# Memory along an electron's path

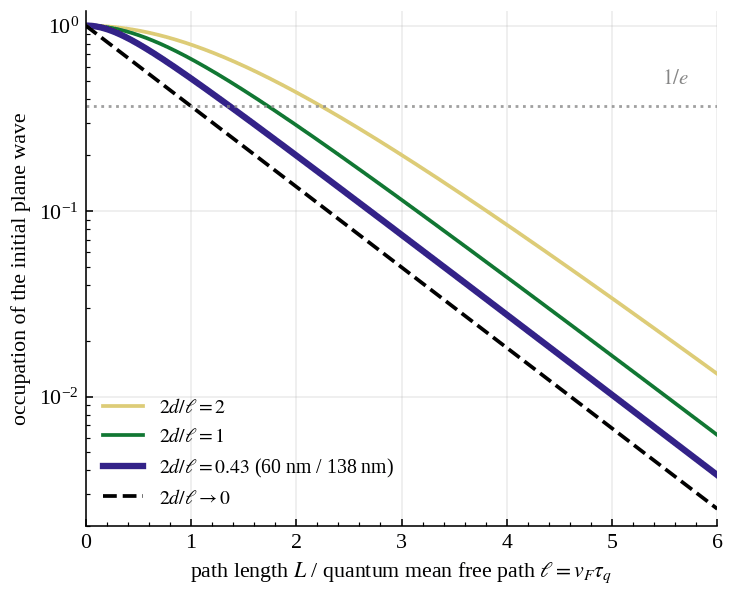

Electrons in a two-dimensional channel pass randomly placed donors a distance $d$ away. The curves are a weak-scattering, strong-screening model for straight paths; $\ell$ is the quantum mean free path. Compare the solid curves with the dashed one along a low horizontal grid line, then higher up. What does the disorder's finite correlation length do to the decay?

**A.** It permanently lowers the decay rate per unit path.  
**B.** It delays the decay by a path that approaches $2d$.  
**C.** It delays the decay by a path that approaches $\ell$, whatever $d$ is.  
**D.** It protects the wave only at first; the occupation later rejoins the dashed line.

**Answer: B.** Nearby path segments add correlated phases, so the phase variance starts as $L^2$ and only later grows linearly. The occupation is $\exp\{-[\sqrt{L^2+4d^2}-2d]/\ell\}$, whose exponent tends to $-(L-2d)/\ell$. At $10^{-2}$, green trails dashed by about $0.9\,\ell$, close to its $2d=\ell$.

- **A** fails because the solid curves steepen towards the dashed slope.
- **C** fails because the horizontal lag differs from curve to curve, although all share the unit $\ell$.
- **D** fails because the lag grows towards a constant instead of closing: the early delay is never made up.